# Harkins–Jura equation and t-plot: comments in the margin

**"Let the film be in equilibrium with the gas."** *Symbols and premises.*

All extensive quantities refer to one gram of solid.

- $S$ is the surface area, $N$ the number of adsorbed molecules, $\sigma=S/N$ the area per molecule.
- $p$ is the gas pressure, $p_0$ the saturation pressure of the bulk liquid at the same temperature $T$, and $x=p/p_0$.
- $\pi$ is the spreading pressure: the film does work $\pi\,dS$ when the covered area grows by $dS$. Where $\pi$ is instead the number, the ratio of a circle's circumference to its diameter, the text says so.
- $k$ is Boltzmann's constant, $\ln$ the natural and $\log_{10}$ the decimal logarithm.

The premises are these. The solid is inert, the temperature is constant and the gas is ideal up to $p_0$. $N$ is a surface excess, counted from a dividing surface at the solid, so the film carries no volume term. The gas density is set to zero beside the density of the film, so the excess equals the content of the film.

**"By the Gibbs equation, $\sigma\,d\pi=kT\,d\ln p$."** *Why a relation for liquid surfaces holds on a solid.*

No stretching of the solid is needed. The area $S$ changes by adding more of the same surface, covered in the same state. Let $U$ be the energy and $\eta$ the entropy of the film, and $\mu$ its chemical potential per molecule. Then

$$dU=T\,d\eta-\pi\,dS+\mu\,dN .$$

Doubling $\eta$, $S$ and $N$ together doubles $U$. Euler's theorem for homogeneous functions of degree one therefore gives

$$U=T\eta-\pi S+\mu N .$$

Differentiate this and subtract the first equation:

$$0=\eta\,dT-S\,d\pi+N\,d\mu .$$

At constant $T$ this leaves $S\,d\pi=N\,d\mu$, or $\sigma\,d\pi=d\mu$. Equilibrium makes $\mu$ equal to the chemical potential of the gas,

$$\mu=\mu_0+kT\ln x ,$$

where $\mu_0$ is the value at $p_0$. Since $p_0$ is constant, $d\ln x=d\ln p$, and

$$\sigma\,d\pi=kT\,d\ln x .$$

A check of the sign: a two-dimensional ideal gas has $\pi=kT/\sigma$, so $\sigma\,d\pi=-kT\,d\sigma/\sigma$. Integration gives $p\propto1/\sigma\propto N$ at fixed area, which is Henry's law.

**"For a condensed film, $\pi=b-a\sigma$."** *What is assumed, and what the sign means.*

The linear law is a premise about an interval of $\sigma$, with constants $a$ and $b$ at the given temperature. Mechanical stability requires $\partial\pi/\partial\sigma<0$, hence $a>0$. The law says nothing about the dilute film outside the interval.

**"Integration yields the isotherm."** *The limits, and the factor one half.*

Take a reference state $(x_r,\sigma_r)$ and a second state $(x,\sigma)$, both on the condensed branch and joined by it. With $d\pi=-a\,d\sigma$,

$$kT\ln\frac{x}{x_r}=-a\int_{\sigma_r}^{\sigma}\sigma'\,d\sigma'=\frac a2\left(\sigma_r^2-\sigma^2\right).$$

Collect the terms of each state on its own side:

$$\ln x+\frac{a\sigma^2}{2kT}=\ln x_r+\frac{a\sigma_r^2}{2kT}\equiv B .$$

The right side is a constant. Inserting $\sigma=S/N$ gives the Harkins–Jura equation,

$$\ln x=B-\frac{A}{N^2},\qquad A=\frac{aS^2}{2kT}.$$

The lower limit is not the bare surface, because the linear law was not assumed there.

**"…where $B$ is a constant."** *It is not the $b$ of the film law.*

The constant $b$ vanished on differentiation. The Helmholtz energy $F$ of the film shows where each constant belongs. At constant temperature $dF=-\pi\,dS+\mu\,dN$. Integrating $\partial F/\partial S=-b+aS/N$ at fixed $N$ gives

$$F=-bS+\frac{aS^2}{2N}+g(N).$$

$F$ is homogeneous of degree one in $S$ and $N$, and so are the first two terms. Hence $g(N)=Nf$, with $f$ constant at fixed temperature. Now differentiate with respect to $N$:

$$\mu=f-\frac{aS^2}{2N^2}=f-\frac{a\sigma^2}{2}.$$

Equating this to $\mu_0+kT\ln x$ reproduces the isotherm and identifies $B=(f-\mu_0)/kT$. Thus $b$ is a free energy per area, which does not enter $\mu$, while $B$ comes from a free energy per molecule. One known point on the condensed branch fixes $B$ once $a$ is known.

**"Introduce the thickness $t$."** *From a count of molecules to a length.*

Treat the film on a flat surface as a slab of density $\rho$. With molecular mass $m$, each molecule occupies $v=m/\rho$, so

$$Nv=St,\qquad \sigma=\frac vt .$$

Put this into the isotherm and divide by $\ln10$:

$$\log_{10}x=D-\frac{C}{t^2},\qquad C=\frac{av^2}{2kT\ln10},\qquad D=\frac{B}{\ln10}.$$

Solving for the positive root gives

$$t=\left[\frac{C}{D-\log_{10}x}\right]^{1/2},\qquad \log_{10}x<D .$$

The area $S$ has cancelled, so one curve serves every flat sample with the same $a$, $B$, $v$ and $T$.

For a model of nitrogen on flat silica at 77 K, the assumed parameters are $C=$ 13.99 Å$^2$, $D=$ 0.034 and $\rho=$ 0.808 g cm$^{-3}$. The molecular mass is 28.014 amu. Then $v=$ 57.6 Å$^3$, and inversion of the expression for $C$ gives

$$a=\frac{2kTC\ln10}{v^2},$$

which is 2.07 × 10¹⁷ J m$^{-4}$ in this model.

At $x=1$ the curve stops at $t=\sqrt{C/D}$, here 20.3 Å. A film that grows without bound as $x\to1$ therefore cannot follow this curve up to saturation.

**"The slope is proportional to the area."** *The conversion factor, with its units.*

Adsorbed amounts are stated as gas volumes $V$ at standard temperature and pressure, here $T_s=$ 273.15 K and $p_s=1$ atm. The ideal gas law gives $N=p_sV/kT_s$. The volume of the same molecules at density $\rho$ is

$$Nv=\kappa V,\qquad \kappa=\frac{p_sv}{kT_s}.$$

The pure number $\kappa$ is 0.001547. For a flat surface $\kappa V=St$, hence

$$V=\frac{S}{\kappa}\,t,\qquad S=\kappa\,\frac{dV}{dt}.$$

One square metre times one ångström is $10^{-4}$ cm$^3$. With $S$ in m$^2$ g$^{-1}$, $t$ in Å and $V$ in cm$^3$ g$^{-1}$, the slope is therefore $S$ divided by $10^4\kappa$, which is 15.47.

The same substitution links the two graphical forms of the result. With $t=\kappa V/S$,

$$\log_{10}x=D-\frac{CS^2}{\kappa^2V^2}.$$

If $\log_{10}x$ against $1/V^2$ has slope $-G$, then $S=\kappa\sqrt{G/C}$.

**"Does the area depend on the assumed density?"** *It cancels when the curve was built with the same density.*

Suppose the curve came from a flat reference solid of known area $S_r$ and uptake $V_r(x)$, through $t=\kappa V_r/S_r$. Then

$$S=\kappa\frac{dV}{dt}=S_r\frac{dV}{dV_r},$$

and $\kappa$ is gone. A pore volume obtained as $\kappa$ times a gas volume keeps its factor $1/\rho$.

**"The intercept gives the micropore volume."** *The premises of the straight line.*

Call micropores those pores that are already full at the lowest pressure used, with constant liquid volume $W_m$. Let the remaining surface, of area $S_o$, be flat and carry the reference film. The two contributions add:

$$\kappa V=W_m+S_ot .$$

Values of $V$ and $t$ are paired at equal $x$. The slope $S_o/\kappa$ measures the surface outside the micropores, and the intercept $V_i$ gives $W_m=\kappa V_i$.

An error in the reference curve acts on the two results differently. If the curve used is $t'=\lambda t$, then $\kappa V=W_m+(S_o/\lambda)t'$: the area changes and the intercept does not. If it is $t'=t+\delta$, then $\kappa V=(W_m-S_o\delta)+S_ot'$: the intercept changes and the area does not.

**"…also for cylindrical mesopores."** *Here the flat-surface formula needs a correction.*

Let open cylindrical pores have radius $r$, total length $L$, wall area $S_p=2\pi rL$ and volume $W_p=\pi r^2L$, where $\pi$ is now the number. Assume that the film on the wall has the reference thickness $t(x)<r$. Its volume is

$$\pi L\left[r^2-(r-t)^2\right]=S_p\left(t-\frac{t^2}{2r}\right).$$

Add micropores and a flat external area $S_e$:

$$\kappa V=W_m+S_et+S_p\left(t-\frac{t^2}{2r}\right).$$

The plot is now curved. Draw a straight line through its points at $t_1$ and $t_3$. The quadratic term contributes $-(t_3^2-t_1^2)/[2r(t_3-t_1)]=-(t_1+t_3)/2r$ to the slope per unit of $S_p$. Extrapolating from $t_1$ to zero then leaves $-t_1^2/2r+t_1(t_1+t_3)/2r=t_1t_3/2r$. The flat reading of this line thus returns

$$S_{\rm flat}=S_e+S_p\left(1-\frac{t_1+t_3}{2r}\right),\qquad W_{\rm flat}=W_m+\frac{S_pt_1t_3}{2r}.$$

The area comes out too small and the micropore volume too large. The intercept is positive even when $W_m=0$.

**"Above the condensation step the plot is straight again."** *This second line supplies the correction.*

Once the mesopores are full of liquid of density $\rho$, the film grows on the external surface alone:

$$\kappa V=W_u+S_et,\qquad W_u=W_m+W_p .$$

This line yields $S_e$ and $W_u$. For a reading below the step, form

$$K=W_u-\kappa V+S_et .$$

Inserting the equation for the open pores removes $W_m$ and $S_e$. What remains is the volume of the empty cores,

$$K=W_p-S_p\left(t-\frac{t^2}{2r}\right)=W_p\left(1-\frac tr\right)^2,$$

where $S_p=2W_p/r$ was used. Two readings then determine the radius. With

$$\omega=\sqrt{\frac{K_3}{K_1}}=\frac{r-t_3}{r-t_1},$$

solving for $r$ gives

$$r=\frac{t_3-\omega t_1}{1-\omega},\qquad W_p=\frac{K_1}{(1-t_1/r)^2},\qquad S_p=\frac{2W_p}{r},\qquad W_m=W_u-W_p .$$

**"Example: nitrogen on MCM-41 silica."** *All steps in numbers.*

The sample is a model of a porous silica dielectric with MCM-41 geometry, taken here as straight cylindrical pores of one radius, with micropores in the walls. The readings are made up for this exercise. The first three are taken to lie below the condensation step and the last two above it. Thicknesses follow from the reference curve with the parameters assumed above.

| Reading | $x$ | $t$ / Å | $V$ / cm$^3$ g$^{-1}$ |
|---|---|---|---|
| 1 | 0.10 | 3.678 | 217.0 |
| 2 | 0.20 | 4.369 | 247.7 |
| 3 | 0.30 | 5.012 | 275.3 |
| 4 | 0.50 | 6.462 | 570.4 |
| 5 | 0.80 | 10.34 | 582.9 |

*Flat reading.* The line through readings 1 and 3 has slope 43.7 cm$^3$ g$^{-1}$ Å$^{-1}$ and intercept 56.2 cm$^3$ g$^{-1}$. Multiplication by $\kappa$, with the units converted, gives $S_{\rm flat}=$ 676 m$^2$ g$^{-1}$ and $W_{\rm flat}=$ 0.0870 cm$^3$ g$^{-1}$.

*Upper line.* Readings 4 and 5 give $S_e=$ 49.9 m$^2$ g$^{-1}$ and $W_u=$ 0.850 cm$^3$ g$^{-1}$.

*Cylinder correction.* The core volumes are $K_1=$ 0.533 cm$^3$ g$^{-1}$ and $K_3=$ 0.449 cm$^3$ g$^{-1}$, so $\omega=$ 0.9183. The formulas above then give:

- pore radius $r=$ 20.0 Å
- mesopore volume $W_p=$ 0.800 cm$^3$ g$^{-1}$
- pore wall area $S_p=$ 800 m$^2$ g$^{-1}$
- micropore volume $W_m=$ 0.0501 cm$^3$ g$^{-1}$

Reading 2 was not used and provides a test. It gives $K_2=$ 0.489 cm$^3$ g$^{-1}$, while $W_p(1-t_2/r)^2$ is 0.489 cm$^3$ g$^{-1}$. The two agree to within one part in a thousand.

The area outside the micropores is $S_e+S_p=$ 850 m$^2$ g$^{-1}$. For this model sample the flat reading understates that area by 20.5 % and overstates the micropore volume by 0.0369 cm$^3$ g$^{-1}$, the amount $S_pt_1t_3/2r$ required by the curvature of the pores.

The straight line of the flat reading is compared here with the curve for open cylindrical pores of radius $r=$ 20.0 Å and with the line for a flat surface of the same area $S_e+S_p$, the last two with the same $W_m$. The curve leaves the flat-surface line as the film thickens and passes through the readings with a smaller slope. Extended to $t=0$, the flat reading therefore meets the axis at 56.2 cm$^3$ g$^{-1}$, while the curve starts at 32.4 cm$^3$ g$^{-1}$.

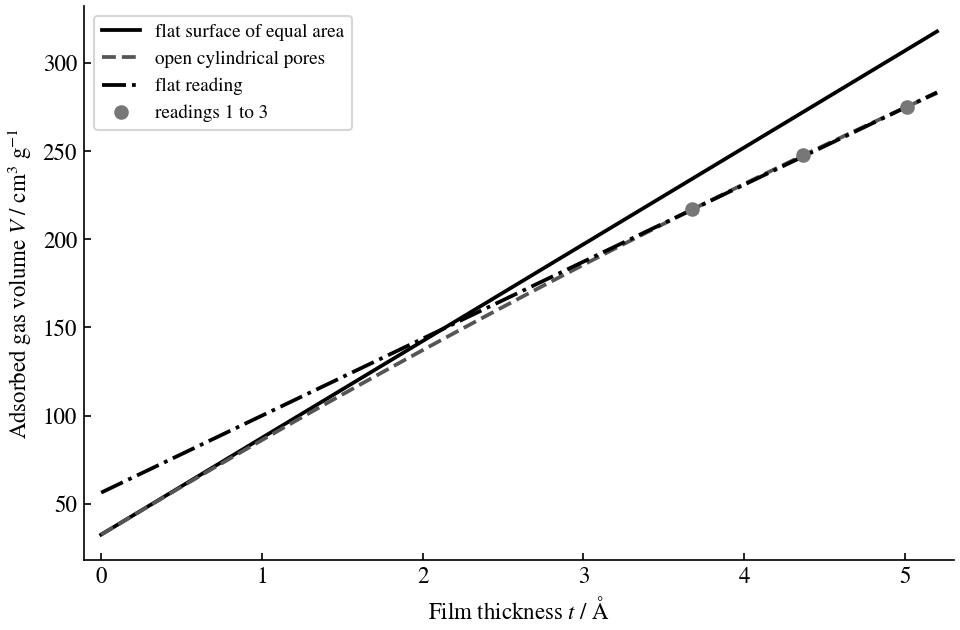

